Dear colleague,

Your silicon nMOSFET runs at a drain voltage of 0.9 V, and the compiled fundamental gap of silicon is 1.12 eV at 300 K (Wing 2021). Creating an electron-hole pair costs at least the gap $E_g$. If no phonon is absorbed in the ionisation event itself, the incoming electron therefore needs a kinetic energy $E\ge E_g$, measured from the local conduction-band edge. The drain voltage supplies less than that. If the electrons come from a source in thermal equilibrium, exchange energy only with the field and the lattice, and the band edge falls by no more than $qV_d$, the shortfall has to come from heat. A bound on the electron distribution shows at what price. I first derive the bound, then solve a model with two levels in which every term can be followed.

\section*{The general statement}

Take a finite set of electron states $i$ with kinetic energy $E_i$ and total energy $H_i=E_i+U_i$. Here $U_i$ is the local band edge, with its zero at the band edge in the flat source region. The occupation $f_i$ is small compared with one, so the rate equations are linear. Source, drain and phonons share the lattice temperature $T$, and $\beta=1/(kT)$. With $q>0$ the elementary charge, the quasi-Fermi level $\mu_S$ of the source lies $qV_d\ge 0$ above that of the drain. The source equilibrium function is
\begin{equation}
s_i=z\,e^{-\beta H_i},\qquad z=e^{\beta\mu_S},
\label{eq:s}
\end{equation}
and the drain equilibrium function is $\delta s_i$ with $\delta=e^{-\beta qV_d}$.

Two processes move electrons. Free flight connects cells of equal total energy. Its rate from cell $j$ to cell $i$ is $c_{j\to i}$, and the entry rates from source and drain are $a_i$ and $b_i$. For cells of equal phase-space volume, Liouville's theorem makes the total entry rate of a cell equal to its total flight exit rate. Phonon scattering acts at a fixed place with rates $S_{i\to j}$, and equilibrium phonons impose detailed balance,
\begin{equation}
S_{i\to j}\,e^{-\beta H_i}=S_{j\to i}\,e^{-\beta H_j}.
\label{eq:db}
\end{equation}

Now write $f_i=g_i s_i$. Flight connects states with equal $s$, and (\ref{eq:db}) turns each incoming phonon term into an outgoing rate. Dividing the steady-state balance of state $i$ by $s_i$ gives
\begin{equation}
0=\sum_j K_{ij}(g_j-g_i)+a_i(1-g_i)+b_i(\delta-g_i),
\label{eq:g}
\end{equation}
where $K_{ij}=c_{j\to i}+S_{i\to j}\ge 0$. I assume that from every state a chain of positive $K_{ij}$ leads to a state with $a_i+b_i>0$.

Let $G$ be the largest $g_i$, and suppose $G>1$. At a state where $g_i=G$, no term of (\ref{eq:g}) is positive, so each must vanish. Hence that state has $a_i=b_i=0$, and every $j$ with $K_{ij}>0$ also has $g_j=G$. Following the chain, we arrive at a state with a contact rate and $g=G>1$, where (\ref{eq:g}) cannot hold. Therefore $G\le 1$. The same argument with reversed signs, applied to the smallest $g_i$, gives $g_i\ge\delta$. Together,
\begin{equation}
\delta\,s_i\le f_i\le s_i .
\label{eq:strip}
\end{equation}

At a place where the band edge has fallen by $qV_{\mathrm{eff}}$ below its value in the source, $H=E-qV_{\mathrm{eff}}$, and the upper half of (\ref{eq:strip}) reads
\begin{equation}
f(E)\le z\,\exp\!\left[-\frac{E-qV_{\mathrm{eff}}}{kT}\right].
\label{eq:bound}
\end{equation}
The right-hand side contains the potential drop but neither the field nor any scattering rate. Steepening the field at fixed $V_{\mathrm{eff}}$ may change $f$, but it cannot lift $f$ above this line. For $E>qV_{\mathrm{eff}}$ the line lies below $z$, the occupation at the source band edge.

Equation (\ref{eq:bound}) limits the height of the tail. What it says about the slope follows from both halves of (\ref{eq:strip}). For two states at the same place with energies $E_2>E_1$, define an apparent temperature by $kT^{*}=(E_2-E_1)/\ln(f_1/f_2)$. Since $\ln g_1$ and $\ln g_2$ both lie between $-\beta qV_d$ and 0,
\begin{equation}
\left|\frac{T}{T^{*}}-1\right|\le\frac{qV_d}{E_2-E_1}.
\label{eq:slope}
\end{equation}
Over an energy span much larger than $qV_d$, the mean logarithmic slope thus approaches $-1/(kT)$. Over a short span it may differ from it, in either direction.

\section*{Two levels at the drain end}

The model has one place, the drain end of the channel, and two levels there. Source and drain have the same distance between band edge and quasi-Fermi level, so $V_{\mathrm{eff}}=V_d$. Level 1 has $E_1=qV_{\mathrm{eff}}$ and $H_1=0$: an electron from the source band edge arrives here if it exchanges no energy on the way. Level 2 sits at the lowest energy that can ionise, $E_2=E_g$, so that
\begin{equation}
H_2=\Delta=E_g-qV_{\mathrm{eff}} .
\label{eq:delta}
\end{equation}
With your voltage and the compiled gap, $\Delta$ is 0.22 eV.

A single assumed phonon mode of energy $\Delta$ connects the levels. It belongs to the model: the compiled TO frequency of silicon (Ioffe Institute) corresponds to 64.1 meV, less than $\Delta$. With coupling rate $C$ and thermal phonon number $n=1/(e^{\beta\Delta}-1)$, emission takes an electron from level 2 to level 1 at the rate $w=C(n+1)$, and absorption lifts it at the rate $u=Cn$. Hence
\begin{equation}
u=w\,e^{-\beta\Delta},
\label{eq:u}
\end{equation}
which is detailed balance.

The source feeds level $i$ with rate $a_i$, the drain with rate $b_i$. I also include in $b_i$ the phonon emission into a state at the local band bottom that is held at drain equilibrium. By detailed balance, the return flow from that state has the same form $b_i\delta s_i$. Ionisation is read off from $f_2$ and does not act back on it. The two balances are
\begin{equation}
\begin{array}{rcl}
(a_1+b_1+u)\,g_1-u\,g_2&=&a_1+b_1\delta,\\[2pt]
(a_2+b_2+w)\,g_2-w\,g_1&=&a_2+b_2\delta .
\end{array}
\label{eq:two}
\end{equation}

Their determinant is
\begin{equation}
D=(a_1+b_1)(a_2+b_2)+w(a_1+b_1)+u(a_2+b_2),
\label{eq:D}
\end{equation}
and the solution is
\begin{equation}
\begin{array}{rcl}
g_1&=&\delta+(1-\delta)\,\dfrac{a_1(a_2+b_2+w)+u\,a_2}{D},\\[10pt]
g_2&=&\delta+(1-\delta)\,\dfrac{a_2(a_1+b_1+u)+w\,a_1}{D}.
\end{array}
\label{eq:sol}
\end{equation}
The occupation that matters for ionisation is $f_2=z\,e^{-\beta\Delta}g_2$.

\section*{The model against the general statement}

The distance from the upper bound can be written down at once:
\begin{equation}
1-g_2=(1-\delta)\,\frac{b_2(a_1+b_1+u)+w\,b_1}{D}\ge 0 .
\label{eq:gap}
\end{equation}
No choice of non-negative rates with $D>0$ makes this negative, in agreement with (\ref{eq:strip}). The gap is produced by the drain: if $b_1=b_2=0$, then $g_2=1$ and the bound is reached. It is also approached when $a_1=a_2=a$ grows without limit at fixed $b_1$, $b_2$ and $w$. The prefactor in (\ref{eq:bound}) therefore cannot be lowered without further premises.

The local slope follows from the difference
\begin{equation}
g_2-g_1=(1-\delta)\,\frac{a_2b_1-a_1b_2}{D}.
\label{eq:diff}
\end{equation}
If the drain empties the lower level more effectively, relative to the supply from the source, then $a_2b_1>a_1b_2$. The ratio $f_2/f_1$ then exceeds $e^{-\beta\Delta}$ and the two levels look hotter than the lattice. In the opposite case they look colder. From the definition of $T^{*}$,
\begin{equation}
T^{*}=\frac{T}{1-(kT/\Delta)\ln(g_2/g_1)} .
\label{eq:Tstar}
\end{equation}

For numbers I let the band edge fall over a length $L$ and set $a_1=a_2=v/L$, with an assumed speed $v$ of 10⁵ m/s. A shorter $L$ at fixed voltage means a higher mean field $V_{\mathrm{eff}}/L$ and a faster supply. The remaining rates are assumed too and held fixed: $w$ is 10¹³ s$^{-1}$, $b_1$ is 5 × 10¹³ s$^{-1}$ and $b_2$ is 10¹³ s$^{-1}$. The lengths in the table are assumed values as well. In the last row the source feeds level 1 alone, $a_2=0$ and $a_1=v/L$.

\begin{center}
\begin{tabular}{lccccc}
$L$ (nm) & mean field (V/nm) & $g_1$ & $g_2$ & $f_2/z$ & $T^{*}$ (K)\\
\hline
20 & 0.0450 & 0.0909 & 0.236 & 4.76 × 10⁻⁵ & 338\\
10 & 0.0900 & 0.167 & 0.389 & 7.83 × 10⁻⁵ & 333\\
5 & 0.180 & 0.286 & 0.571 & 1.15 × 10⁻⁴ & 327\\
10, $a_2=0$ & 0.0900 & 0.167 & 0.0833 & 1.68 × 10⁻⁵ & 277
\end{tabular}
\end{center}

The bound on $f_2/z$ is $e^{-\beta\Delta}$, which is 2.01 × 10⁻⁴ in every row. In the first three rows the occupation rises with the field but stays below that value. Their apparent temperatures exceed the lattice temperature of 300 K. This contradicts nothing above: (\ref{eq:slope}) allows $|T/T^{*}-1|$ up to 4.09 for levels this close together, and the height bound holds regardless.

The last row isolates the route through phonon absorption. With $a_2=0$, (\ref{eq:sol}) reduces to
\begin{equation}
g_2=\delta+(1-\delta)\,\frac{w\,a_1}{(a_1+b_1)(b_2+w)+u\,b_2}.
\label{eq:abs}
\end{equation}
An electron on this route leaves the source without the energy $\Delta$ and collects it from the lattice at the drain end. On the direct route, it already has $\Delta$ when it leaves the source. The first route carries the factor $u/w=e^{-\beta\Delta}$, the second the factor $s_2/s_1=e^{-\beta\Delta}$. Both pay the same Boltzmann price, so mixing them cannot evade the bound. In this row the pair of levels looks colder than the lattice.

Both curves of $f_2/z$ climb as $L$ shrinks, yet neither crosses the horizontal line at the bound $e^{-\beta\Delta}$. They are drawn against $L$ for $a_1=a_2=v/L$ and for $a_2=0$, $a_1=v/L$, with $V_d$ = 0.9 V, $T$ = 300 K, $v$ = 10⁵ m/s, $w$ = 10¹³ s$^{-1}$, $b_1$ = 5 × 10¹³ s$^{-1}$ and $b_2$ = 10¹³ s$^{-1}$ held fixed. At every length shown, the route through phonon absorption alone gives the lower occupation.

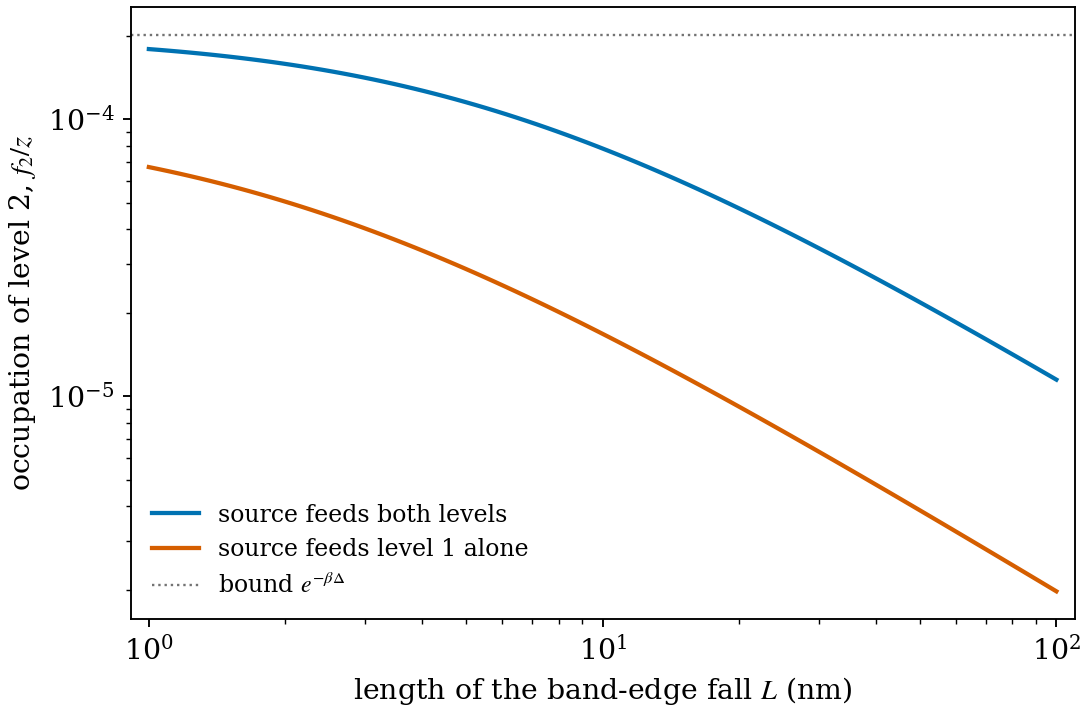

\section*{What this means for ionisation}

Let $\nu$ be the ionisation rate per electron in level 2. The model's ionisation rate then obeys
\begin{equation}
R=\nu f_2\le \nu z\,\exp\!\left[-\frac{E_g-qV_{\mathrm{eff}}}{kT}\right].
\label{eq:R}
\end{equation}
Ionisation with $qV_{\mathrm{eff}}<E_g$ is thus allowed, at a thermal price. At fixed $\nu$, $z$, $E_g$ and $T$, the right-hand side grows tenfold when $V_{\mathrm{eff}}$ rises by $kT\ln 10/q$, which is 59.5 mV at 300 K. This is the voltage slope of the ceiling; the slope of $R$ itself also contains the change of $g_2$ with voltage.

For an experiment, the height is therefore the sharper test. An apparent temperature above that of the lattice, taken from two nearby energies, is compatible with equilibrium phonons and a thermal source, as the first three rows show. An occupation above (\ref{eq:bound}) is not: it would mean that at least one premise fails, be it the thermal source at lattice temperature, the equilibrium phonons, the absence of other scattering, or the assumed potential drop.

With best regards,

your theorist colleague